\section*{Question: Which facets count in the uniformity of an EUV slit?}

The EUV illuminator in my exercise has a field facet mirror with 400 facets. Each facet that takes part is imaged over the whole exposure slit, and the images lie on top of one another. In the pupil setting I am given, 40 facets receive no light from the source, and 60 more are tilted so that their light ends in an absorber. The remaining 300 are equally lit, and their light reaches the slit.

At a fixed field point, the intensity from any one of these facets has an rms relative error of 10\,\%. The errors of different facets are independent. What is the rms relative error of the summed intensity at that point?

I expect a square root of a number of facets in the denominator, but I cannot decide which number. I have to compare the result with a tolerance of 0.55\,\% rms. I would also like to know what changes when the facets are not equally lit.

\section*{Answer}

Count the facets that deliver light to the field point. With 300 of them the rms relative error is 0.577\,\%, which misses your tolerance. Counting every facet on the mirror gives 0.500\,\%, which appears to meet it.

I use these conventions. The mirror carries $N$ facets, of which $M$ contribute to the slit. Contributing facet $i$ has the nominal intensity $I_i$ at the field point and the actual intensity $I_i(1+\varepsilon_i)$. Angle brackets denote the average over an ensemble of illuminators with the same nominal intensities. The errors have zero mean, a common rms value $s$, and no correlation between facets:
\begin{equation}
\langle\varepsilon_i\rangle=0,\qquad
\langle\varepsilon_i^2\rangle=s^2,\qquad
\langle\varepsilon_i\varepsilon_j\rangle=0\quad(i\neq j).
\label{eq:stat}
\end{equation}
Light from different facets is taken to add in intensity, without interference. All contributing facets have the same nominal profile along the slit, so a facet's fraction of the power is also its fraction of the nominal intensity at each field point.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its result.}

The mirror has $N=400$ facets, and the slit is the superposition of their images. The facets are equal, so each supplies the fraction
\begin{equation}
w_i=\frac{1}{N},\qquad i=1,\dots,N
\qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}
Independent errors add in quadrature, which gives
\begin{equation}
\sigma_{\text{wrong}}
=s\sqrt{\sum_{i=1}^{N}\frac{1}{N^2}}
=\frac{s}{\sqrt{N}}
=0.500\,\%
\qquad\text{(wrong)}.
\label{eq:badresult}
\end{equation}
This lies below 0.55\,\%, so the attempt declares the tolerance met.

\subsection*{The symptom}

Tilt the contributing facets into the absorber one after another until a single one is left. The slit intensity is then $I_1(1+\varepsilon_1)$. Its relative error is $\varepsilon_1$, with the rms value $s=10\,\%$. Nothing is left to average over.

Equation~\eqref{eq:badresult} does not notice the tilting. It contains the number of facets on the mirror, which has not changed, so it still promises 0.500\,\%. In this limit it is too small by a factor of 20.

A second test shows where to look. Return to the original setting and give every contributing facet the same relative error $\varepsilon$. Each intensity is multiplied by $1+\varepsilon$, so their sum is too, and the slit has the relative error $\varepsilon$. With the fractions of the attempt, the $M$ contributing facets would produce
\begin{equation}
\sum_{i=1}^{M}\frac{\varepsilon}{N}=\frac{M}{N}\,\varepsilon
=0.750\,\varepsilon .
\end{equation}
Part of a common error has disappeared. This test involves no statistics, so the fault lies in the fractions and not in the addition in quadrature.

\subsection*{The faulty line}

The faulty line is equation~\eqref{eq:bad}. It makes two mistakes at once:
\begin{itemize}
\item It gives the fraction $1/N$ to the $N-M=100$ facets that send no light to the slit. Their fraction is zero.
\item It gives the fraction $1/N$ to the $M$ contributing facets. Their fractions must add up to one, so each is $1/M$.
\end{itemize}

The two mistakes act in opposite directions. The first adds the variance of errors that never reach the slit. The second makes the errors that do reach it too small.

Both must therefore be mended together. If you drop the dark and switched-out facets from the sum but leave the fractions at $1/N$, you get
\begin{equation}
s\sqrt{\frac{M}{N^2}}=\frac{s\sqrt{M}}{N}=0.433\,\% ,
\label{eq:half}
\end{equation}
which is even further from the right value. Equation~\eqref{eq:half} does have a meaning: it is the rms error of the slit intensity divided by the intensity that $N$ equal contributing facets would supply. You asked for the error relative to the nominal intensity that is present.

\subsection*{The mended derivation}

The nominal slit intensity is the sum over contributing facets,
\begin{equation}
I_0=\sum_{i=1}^{M}I_i .
\end{equation}
Define the fractions with this sum in the denominator:
\begin{equation}
w_i=\frac{I_i}{I_0},\qquad \sum_{i=1}^{M}w_i=1 .
\label{eq:w}
\end{equation}
The actual intensity is $I=\sum_i I_i(1+\varepsilon_i)$, so the relative error of the slit is
\begin{equation}
\delta=\frac{I-I_0}{I_0}=\sum_{i=1}^{M}w_i\varepsilon_i .
\end{equation}
Its mean is zero. Squaring and averaging gives a double sum, in which the terms with $i\neq j$ vanish by equation~\eqref{eq:stat}:
\begin{equation}
\langle\delta^2\rangle
=\sum_{i=1}^{M}\sum_{j=1}^{M}w_iw_j\langle\varepsilon_i\varepsilon_j\rangle
=s^2\sum_{i=1}^{M}w_i^2 .
\end{equation}
The rms relative error is therefore
\begin{equation}
\sigma=s\sqrt{\sum_{i=1}^{M}w_i^2} .
\label{eq:general}
\end{equation}
For equally lit contributing facets $w_i=1/M$, and
\begin{equation}
\sigma=\frac{s}{\sqrt{M}}
=\frac{10\,\%}{\sqrt{300}}
=0.577\,\% .
\label{eq:good}
\end{equation}
The uniformity gain $s/\sigma$ is $\sqrt{M}=17.3$. For $M=1$ the formula returns $\sigma=s$, as the first test demands. A common error $\varepsilon$ gives $\delta=\varepsilon\sum_i w_i=\varepsilon$, as the second test demands.

A counting argument confirms the square root. Let each contributing facet have the error $+s$ or $-s$ with equal probability. If $k$ of them have the plus sign, then
\begin{equation}
\delta=s\,\frac{k-(M-k)}{M}=s\,\frac{2k-M}{M} .
\end{equation}
The number $k$ is binomially distributed with mean $M/2$ and variance $M/4$. Hence $\langle\delta^2\rangle=(4s^2/M^2)(M/4)=s^2/M$. The signs of facets outside the set of $M$ do not enter.

\subsection*{Unequally lit facets}

Write the fractions as $w_i=(1+u_i)/M$. Since they add up to one, $\sum_i u_i=0$, and the term linear in $u_i$ drops out of the sum of squares:
\begin{equation}
\sum_{i=1}^{M}w_i^2=\frac{1+v^2}{M},\qquad
v^2=\frac{1}{M}\sum_{i=1}^{M}u_i^2 .
\label{eq:v}
\end{equation}
Here $v$ is the rms relative spread of the facet intensities about their mean. For a fixed number $M$, the error is smallest when $v=0$, that is, for equal facets. Any inequality raises it by the factor $\sqrt{1+v^2}$.

As an example, let half of your 300 facets be twice as bright as the other half. Relative to the mean, the intensities are $4/3$ and $2/3$, so $v=1/3$ and
\begin{equation}
\sigma=\frac{s}{\sqrt{M}}\sqrt{\frac{10}{9}}=0.609\,\% .
\end{equation}
The slit then has the same error as one fed by 270 equal facets.

Equation~\eqref{eq:v} also lets you keep the whole mirror in the list, provided the dark and switched-out facets enter with zero intensity. Replace $M$ by $N$ in the formula. The $M$ contributing facets have $u_i=N/M-1$, the others have $u_i=-1$, and the spread becomes
\begin{equation}
v^2=\frac{1}{N}\left[M\left(\frac{N}{M}-1\right)^2+(N-M)\right]
=\frac{N-M}{M} .
\end{equation}
Then $(1+v^2)/N=1/M$, and equation~\eqref{eq:good} returns. A complete list does no harm if its fractions are right. The attempt failed because it treated zeros as equal shares.

\subsection*{The size of the error}

The ratio of the wrong result to the right one is
\begin{equation}
\frac{\sigma_{\text{wrong}}}{\sigma}=\sqrt{\frac{M}{N}}
=0.866 .
\end{equation}
For your setting the numbers are:
\begin{center}
\begin{tabular}{lcc}
\hline
Calculation & Formula & rms error \\
\hline
All facets counted (wrong) & $s/\sqrt{N}$ & 0.500\,\% \\
Fractions not renormalised (wrong) & $s\sqrt{M}/N$ & 0.433\,\% \\
Contributing facets counted & $s/\sqrt{M}$ & 0.577\,\% \\
\hline
\end{tabular}
\end{center}
The attempt understates the error by 0.0774 percentage points, or 13.4\,\% of the right value. That is enough to reverse the verdict, because the tolerance of 0.55\,\% lies between the two results.

To meet a tolerance $\sigma_{\max}$ with equally lit facets you need
\begin{equation}
M\geq\left(\frac{s}{\sigma_{\max}}\right)^2=330.6,
\end{equation}
so at least 331 facets must contribute. You have 300. Suppose that each switched-out facet, once tilted back, supplies the same nominal intensity as the others and has an independent error of the same rms value. Then returning 31 of the 60 switched-out facets to the pupil brings the slit within tolerance.

The three curves meet only at $M=N$, where every facet on the mirror contributes. They show the right result $s/\sqrt{M}$ and the two wrong ones, $s/\sqrt{N}$ and $s\sqrt{M}/N$, against the number $M$ of equally lit contributing facets, with $N=400$ and $s=10\,\%$ held fixed. At your setting of $M=300$ both wrong curves lie below the tolerance of 0.55\,\%, while the right one is still above it and crosses it only at a larger $M$.

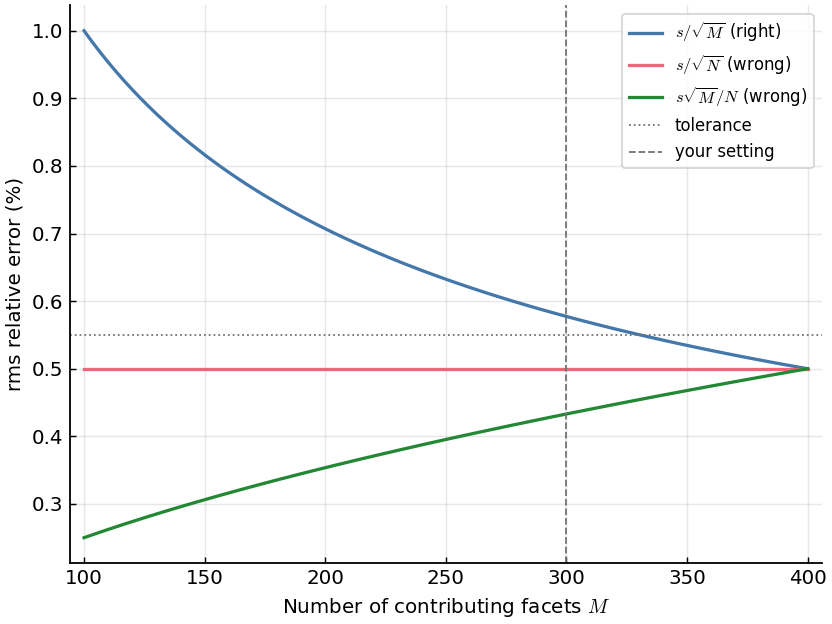

